# Retention barrier required by a memory array

An array of $N$ magnetic bits is written once and then held for a time $t$. The barrier that keeps the probability of at least one flip at a chosen target $F$ is

$$\Delta_{\rm req}=\ln\!\left[\frac{N f_0 t}{-\ln(1-F)}\right].$$

Here $\Delta=E_b/(k_BT)$ is the barrier $E_b$ of one bit divided by the thermal energy at the hold temperature $T$, and $f_0$ is the attempt rate. The derivation goes from one bit to the array and then inverts the result for $\Delta$.

## Premises and conventions

1. **Two states.** The free layer of each bit is either parallel or antiparallel to its reference layer. A flip is a passage from one state to the other.
2. **Constant escape rate.** A bit that is still in its written state at time $t'$ leaves it in the next short interval $dt'$ with probability $\Gamma\,dt'$, up to terms that vanish faster than $dt'$. This probability does not depend on how long the bit has been held. The rate is
$$\Gamma=f_0e^{-\Delta},$$
with $f_0$, $E_b$ and $T$ constant during the hold.
3. **Identical bits.** All bits have the same $f_0$ and $\Delta$, and both states have the same escape rate. The stored data pattern therefore does not affect the result.
4. **Independent bits.** The escape of one bit does not change the escape probability of another.
5. **Undisturbed hold.** Between writing and time $t$ there is no read, rewrite or correction.
6. **Failure criterion.** The array has failed if at least one bit has left its written state at any time between 0 and $t$. A bit that flips and later returns counts as a failure.

The target satisfies $0<F<1$.

## Step 1: survival of one bit

Let $S(t)$ be the probability that a bit has not left its written state up to time $t$. To survive until $t+dt$, it must survive until $t$ and then not escape during $dt$. By premise 2,

$$S(t+dt)=S(t)\,(1-\Gamma\,dt).$$

Subtracting $S(t)$, dividing by $dt$ and letting $dt\to0$ gives

$$\frac{dS}{dt}=-\Gamma S .$$

To solve this, differentiate the product $S e^{\Gamma t}$:

$$\frac{d}{dt}\left(Se^{\Gamma t}\right)=\left(\frac{dS}{dt}+\Gamma S\right)e^{\Gamma t}=0 .$$

The product is constant. The bit starts in its written state, so $S(0)=1$ and the constant is 1. Hence

$$S(t)=e^{-\Gamma t}.$$

## Step 2: survival of the array

The array survives if every bit survives. Independence turns the joint probability into a product, and identity makes all factors equal:

$$S_N(t)=\left(e^{-\Gamma t}\right)^N=e^{-N\Gamma t}.$$

"At least one flip" is the complement of "no flip", so

$$F=1-e^{-N\Gamma t}.$$

The array thus has its first flip at the rate $N\Gamma$. The mean time to that first flip is the integral of the survival probability:

$$\int_0^\infty e^{-N\Gamma t}\,dt=\frac{1}{N\Gamma}.$$

If the hold time equals this mean, then $N\Gamma t=1$ and $F=1-1/e$. A specification of the mean time to the first flip is therefore different from a specification of $F$ at time $t$.

## Step 3: solving for the barrier

Rearrange the failure probability and take the logarithm, which is defined because $1-F$ is positive:

$$e^{-N\Gamma t}=1-F\quad\Longrightarrow\quad N\Gamma t=-\ln(1-F)\equiv\lambda .$$

The positive number $\lambda$ is the failure budget of the whole array. Insert the escape rate:

$$N f_0 t\,e^{-\Delta}=\lambda\quad\Longrightarrow\quad e^{\Delta}=\frac{N f_0 t}{\lambda}.$$

A second logarithm gives the required barrier:

$$\boxed{\Delta_{\rm req}=\ln\!\left[\frac{N f_0 t}{-\ln(1-F)}\right]}$$

It is positive when $Nf_0t>\lambda$.

This value is a minimum requirement. The derivative of the failure probability with respect to the barrier, at fixed $N$, $f_0$ and $t$, is

$$\frac{dF}{d\Delta}=-N\Gamma t\,e^{-N\Gamma t}<0 ,$$

because $d\Gamma/d\Delta=-\Gamma$. A higher barrier lowers the failure probability, and a lower barrier raises it above the target.

## Step 4: reading the formula as a budget

The logarithm of the product separates into three terms:

$$\Delta_{\rm req}=\ln(f_0t)+\ln N-\ln\lambda .$$

The first belongs to the hold time of one bit, the second to the array size and the third to the failure target. Doubling the capacity or doubling the hold time adds $\ln2$ to the required barrier.

**Using $F$ in place of $\lambda$.** For $0\le u<1$,

$$-\ln(1-u)=\int_0^u\frac{dv}{1-v}.$$

The integrand lies between 1 and $1/(1-u)$, so

$$u\le-\ln(1-u)\le\frac{u}{1-u}.$$

With $u=F$, this gives $F\le\lambda\le F/(1-F)$. Replacing $\lambda$ by $F$ in the boxed formula therefore raises the calculated barrier by $\ln(\lambda/F)$, which lies between 0 and $-\ln(1-F)=\lambda$. The replacement errs on the side of a higher barrier.

**Effect of a shortfall.** Suppose the barrier is $\Delta_{\rm req}-\delta$. The escape rate is then multiplied by $e^{\delta}$, and so is $N\Gamma t$. The failure probability becomes

$$F'=1-e^{-\lambda e^{\delta}}=1-(1-F)^{e^{\delta}}.$$

## Step 5: flips during the hold or errors at the end

A user who reads the array once at time $t$ does not notice a bit that flipped and returned. The effect of this different criterion can be bounded with the same premises.

Let $p(t)$ be the probability that a bit is in the wrong state at time $t$. Correct bits enter the wrong state at rate $\Gamma$, and wrong bits return at the same rate:

$$\frac{dp}{dt}=\Gamma(1-p)-\Gamma p=\Gamma(1-2p),\qquad p(0)=0 .$$

The quantity $1-2p$ obeys $d(1-2p)/dt=-2\Gamma(1-2p)$ and starts at 1. Therefore

$$p(t)=\frac{1-e^{-2\Gamma t}}{2}.$$

Now require that the probability of at least one wrong bit at readout equals the same $F$. Independence gives $(1-p)^N=1-F=e^{-\lambda}$, so each bit is allowed the error probability

$$q=1-e^{-\lambda/N}.$$

Let $\Gamma_r$ be the escape rate allowed by the readout criterion, and $\Gamma$ the one allowed by the first-flip criterion. Then

$$\Gamma_rt=-\tfrac12\ln(1-2q),\qquad \Gamma t=\frac{\lambda}{N}=-\ln(1-q).$$

Assume $N>2\lambda$. Since $1-e^{-y}\le y$ for $y\ge0$, we have $q\le\lambda/N<1/2$, and both logarithms are defined.

- **Lower bound.** From $(1-q)^2=1-2q+q^2\ge1-2q$ it follows that $\Gamma_r\ge\Gamma$. The readout criterion thus requires a barrier $\Delta_r\le\Delta_{\rm req}$.
- **Upper bound.** The inequality of Step 4 gives $\Gamma_rt\le q/(1-2q)$ and $\Gamma t\ge q$. Hence $\Gamma_r/\Gamma\le1/(1-2q)$.

Because $\Delta_{\rm req}-\Delta_r=\ln(\Gamma_r/\Gamma)$, a further use of the same inequality and of $q\le\lambda/N$ yields

$$0\le\Delta_{\rm req}-\Delta_r\le-\ln(1-2q)\le\frac{2q}{1-2q}\le\frac{2\lambda}{N-2\lambda}.$$

At fixed $F$, the difference between the two criteria tends to zero as $N$ grows. The boxed formula meets both criteria.

## Numerical illustration: a 1 Gbit storage array

Consider a model array of identical CoFeB/MgO bits held for ten years at 85 °C. The inputs are:

- capacity $N=2^{30}$, with 1 Gbit taken in the binary convention, which is 1.074 × 10⁹ bits;
- hold time $t=$ 3.156 × 10⁸ s, with a year of 365.25 days;
- hold temperature $T=$ 358.15 K;
- target $F=$ 0.01 for the whole array;
- an assumed attempt rate $f_0=$ 10⁹ s⁻¹.

The failure budget is $\lambda=-\ln(1-F)=$ 0.01005. The three terms of the barrier are:

| Term | Value |
|---|---|
| Hold time of one bit, $\ln(f_0t)$ | 40.29 |
| Array size, $\ln N$ | 20.79 |
| Failure target, $-\ln\lambda$ | 4.60 |
| **Required barrier, $\Delta_{\rm req}$** | **65.69** |

Multiplication by $k_BT$ converts the result to an energy barrier of $E_b=$ 2.03 eV per bit. This is the barrier required at the hold temperature.

A single bit and the whole array are compared here by their probability of at least one flip, plotted against the barrier $\Delta$ for a hold of 10 years with $f_0=$ 10⁹ s⁻¹. The array meets the target $F=$ 0.01 at $\Delta_{\rm req}=$ 65.69, whereas a single bit meets it at a barrier lower by $\ln N=$ 20.79.

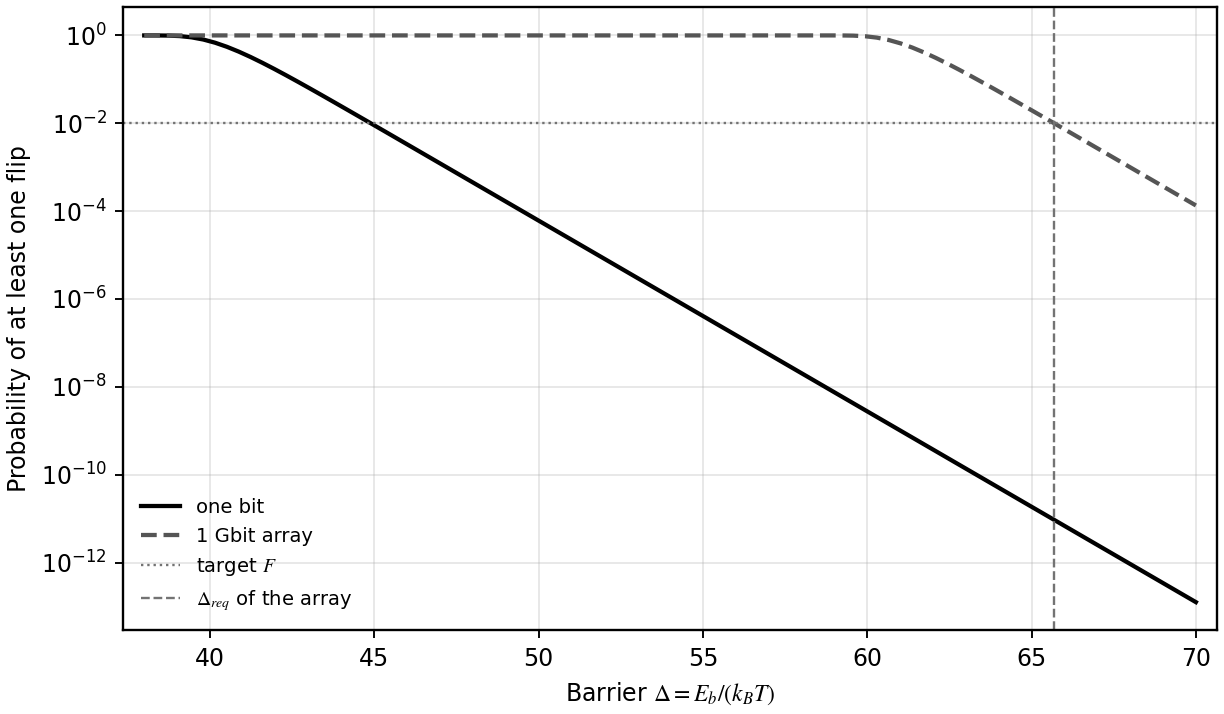

The corresponding escape rate of one bit is $\Gamma=\lambda/(Nt)=$ 2.97 × 10⁻²⁰ s⁻¹. The mean time to the first flip in the array is $t/\lambda=$ 995 years, although the specified hold lasts ten years. The difference reflects the small failure probability demanded at the end of the hold.

If every bit had a barrier lower than required by the fraction 0.05, the shortfall would be $\delta=$ 3.28. The array failure probability would rise from 0.01 to 0.235.

Changing to the readout criterion would lower the required barrier by at most 1.9 × 10⁻¹¹, which is below the rounding of $\Delta_{\rm req}$ in the table. For this model array, the retention requirement is therefore $\Delta\ge$ 65.69 at 85 °C under either criterion, to the two decimals shown.